# Binodal, spinodal and critical temperature of a pseudobinary III-V alloy

**Lecturer:** Take Ga$_x$In$_{1-x}$P, where $x$ is the gallium fraction on the group-III sublattice. All molar quantities refer to one mole of formula units, which is one mole of group-III sites. The premises are:

1. Ga and In are distributed at random over the group-III sites, and P fills the other sublattice.
2. The mixing enthalpy is $\Omega x(1-x)$, with $\Omega>0$ independent of $x$ and $T$.
3. Temperature and pressure are fixed, and the phases exchange Ga and In freely.
4. The phases are stress-free, and interfaces carry no energy.

**Student:** There are two moles of atoms in that mole. Why doesn't phosphorus contribute to the mixing entropy?

**Lecturer:** Because it has a single arrangement. For $N$ group-III sites the number of arrangements is
$$W=\frac{N!}{(xN)!\,[(1-x)N]!}.$$
Stirling's formula, $\ln n!=n\ln n-n+O(\ln n)$, gives for large $N$
$$\frac{\ln W}{N}\to-\left[x\ln x+(1-x)\ln(1-x)\right].$$
The pure compounds have $W=1$, so $k_B\ln W$ is the entropy of mixing. With $N=N_A$ the molar free energy of mixing is
$$g(x)=\Omega x(1-x)+RT\left[x\ln x+(1-x)\ln(1-x)\right].$$

**Student:** The full free energy also contains the pure compounds: $xG_{\rm GaP}+(1-x)G_{\rm InP}$. You dropped that.

**Lecturer:** It cannot affect the comparison. Suppose the alloy splits into phases with molar fractions $\varphi_i$ and compositions $x_i$. Conservation of gallium demands $\sum_i\varphi_i x_i=x$, so a term linear in composition has the same sum before and after the split. What remains is to compare $\sum_i\varphi_i g(x_i)$ with $g(x)$.

## Curvature and the spinodal

**Lecturer:** Differentiate twice:
$$g'(x)=\Omega(1-2x)+RT\ln\frac{x}{1-x},\qquad g''(x)=-2\Omega+\frac{RT}{x(1-x)}.$$
Now split the alloy into equal halves of compositions $x\pm\delta$. The linear terms cancel, and the free energy changes by
$$\frac{g(x+\delta)+g(x-\delta)}{2}-g(x)=\frac{1}{2}g''(x)\,\delta^2+O(\delta^4).$$
If $g''<0$, an arbitrarily small split lowers the free energy. If $g''>0$, then $g$ is convex near $x$, and every split into sufficiently close compositions raises it. The boundary $g''=0$ is the spinodal:
$$\boxed{x(1-x)=\frac{RT}{2\Omega}}$$

**Student:** Does that have a solution at every temperature?

**Lecturer:** No. The left side is at most $1/4$, reached at $x=1/2$. A solution therefore requires $T\le T_c$, with
$$\boxed{T_c=\frac{\Omega}{2R}}$$
For $T>T_c$, $g''>0$ at every composition. At $T=T_c$, $g''$ vanishes at the single point $x=1/2$ and is positive elsewhere, so $g'$ still increases strictly. In both cases $g$ is strictly convex, and any split into different compositions raises the free energy. The alloy is a single phase for $T\ge T_c$.

**Student:** Suppose someone hands me $\Omega$ per mole of atoms. Do I still divide by $2R$?

**Lecturer:** No. A formula unit has two atoms, so the enthalpy coefficient per mole of atoms is $\Omega_{\rm at}=\Omega/2$. Substitution gives $T_c=\Omega_{\rm at}/R$.

## The binodal

**Student:** For the binodal, I have seen $g'(x)=0$ used. But coexistence needs a common tangent, and a common tangent may be tilted. Why set its slope to zero?

**Lecturer:** Let us prove it for this $g$. Put $m=2x-1$. Since $\ln[(1+m)/(1-m)]=2\,\mathrm{artanh}\,m$,
$$g'=2RT\,\mathrm{artanh}\,m-\Omega m=2RT\,m\left[\frac{\mathrm{artanh}\,m}{m}-\frac{T_c}{T}\right].$$
The ratio in the bracket has the series
$$\frac{\mathrm{artanh}\,m}{m}=1+\frac{m^2}{3}+\frac{m^4}{5}+\cdots,$$
which increases strictly from 1 to infinity as $m$ runs from 0 to 1. For $T<T_c$ the bracket therefore has one zero $m_b$ in $0<m<1$. The slope is negative for $0<m<m_b$ and positive for $m>m_b$.

Exchanging $x$ and $1-x$ leaves $g$ unchanged. Hence $g$ has two equally deep global minima, at
$$x_1=\frac{1-m_b}{2},\qquad x_2=\frac{1+m_b}{2}.$$
Call their common value $g_{\min}$. Every mixture obeys $\sum_i\varphi_i g(x_i)\ge g_{\min}$. If $x_1<x<x_2$, a split into $x_1$ and $x_2$ conserves gallium and reaches this bound. The horizontal line through the minima is thus the common tangent that gives equilibrium.

**Student:** So the binodal is $g'=0$:
$$\boxed{\ln\frac{x}{1-x}=\frac{\Omega(2x-1)}{RT}}$$
But $x=1/2$ satisfies this at any temperature. Your boundary contains a spurious vertical line.

**Lecturer:** The equation does have that root, so the statement needs a condition: below $T_c$ the binodal consists of the two roots with $x\ne1/2$. The root $x=1/2$ is then a local maximum of $g$, because $g''(1/2)=4RT-2\Omega<0$. Solving for temperature removes the spurious line:
$$T_{\rm bin}=T_c\,\frac{m}{\mathrm{artanh}\,m},\qquad T_{\rm spin}=T_c\,(1-m^2),\qquad 0<|m|<1.$$
The second formula follows from $4x(1-x)=1-m^2$. As $m\to0$ both temperatures tend to $T_c$, so the curves meet at $x=1/2$.

**Student:** You have shown that the alloy separates between the minima. You haven't shown that it stays whole outside them.

**Lecturer:** First we need the order of the curves. For $0<m<1$, compare
$$\mathrm{artanh}\,m=m+\frac{m^3}{3}+\frac{m^5}{5}+\cdots,\qquad \frac{m}{1-m^2}=m+m^3+m^5+\cdots.$$
Term by term the first is smaller, so $T_{\rm bin}>T_{\rm spin}$ at equal $m$. At a fixed $T<T_c$, let $m_s=\sqrt{1-T/T_c}$ mark the spinodal. Then $T=T_{\rm bin}(m_b)>T_c(1-m_b^2)$, which gives $m_b>m_s$. The spinodal lies inside the binodal.

Now take a composition $x<x_1$. There $g'<0$, and $g$ is convex on the whole interval from 0 to $x_1$. Draw the tangent $L$ at $x$. Up to $x_1$, convexity keeps $L$ at or below $g$. Beyond $x_1$, $L$ keeps falling, so it stays below $L(x_1)\le g_{\min}\le g$. Therefore
$$\sum_i\varphi_i g(x_i)\ge\sum_i\varphi_i L(x_i)=L(x)=g(x),$$
and no split lowers the free energy. The symmetry of $g$ covers $x>x_2$.

**Student:** Then what distinguishes the strip between the two curves?

**Lecturer:** There $g''>0$, so small splits raise the free energy. Yet $g>g_{\min}$, so the full split into $x_1$ and $x_2$ lowers it. The alloy is metastable in the strip and unstable inside the spinodal.

## A GaInP-type layer near lattice match to GaAs

**Student:** Give me numbers, and tell me which ones are assumptions.

**Lecturer:** We use a model alloy of the GaInP type. Its interaction parameter is assumed to be $\Omega=$ 14000 J/mol, and its gallium fraction at lattice match to GaAs is assumed to be $x=$ 0.52. The premises exclude stress from the substrate, so GaAs enters through the choice of composition. The critical temperature of the model is
$$T_c=\frac{\Omega}{2R}=842\ \mathrm{K}.$$
Consider growth at 900 K and a later anneal at 750 K. The growth temperature lies above $T_c$, so the homogeneous alloy is the equilibrium state there. The anneal lies below $T_c$, where $T_c/T=$ 1.123. Solving $\mathrm{artanh}(m_b)/m_b=T_c/T$ gives $m_b=$ 0.547, while $m_s=\sqrt{1-T/T_c}=$ 0.330.

| Boundary at 750 K | In-rich side, $x$ | Ga-rich side, $x$ |
|---|---|---|
| Binodal | 0.227 | 0.773 |
| Spinodal | 0.335 | 0.665 |

**Student:** The layer composition lies between the spinodal values. So it is unstable, not merely metastable?

**Lecturer:** Yes, within the model. Conservation of gallium fixes the Ga-rich fraction at equilibrium:
$$\varphi_2=\frac{x-x_1}{x_2-x_1}=0.537.$$
Complete separation lowers the free energy by $g(x)-g_{\min}=$ 60.5 J/mol. These values belong to the assumed $\Omega$ and composition, under the four premises stated at the start.

The layer composition lies above both curves at the growth temperature of 900 K and inside the spinodal at the anneal temperature of 750 K, while the metastable strip between the curves closes at $x=1/2$. The curves are $T_{\rm bin}$ and $T_{\rm spin}$ against gallium fraction, with $\Omega$ fixed at 14000 J/mol, and the vertical line marks $x=$ 0.52.

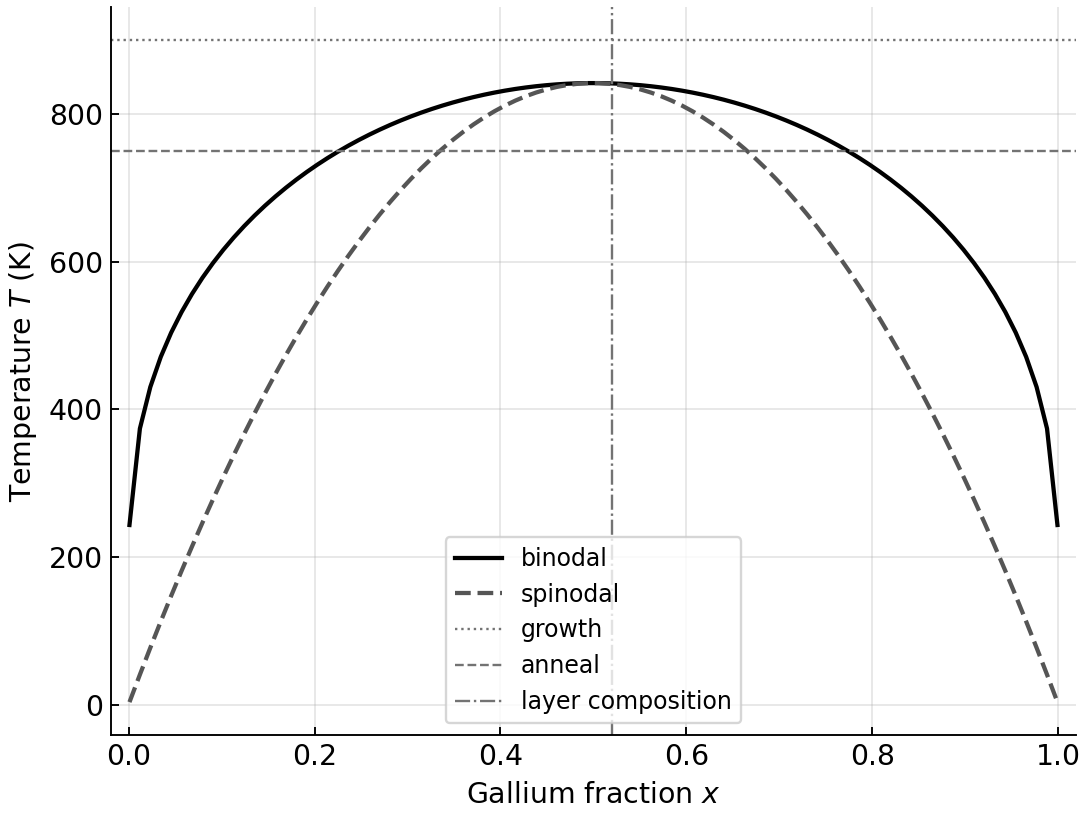

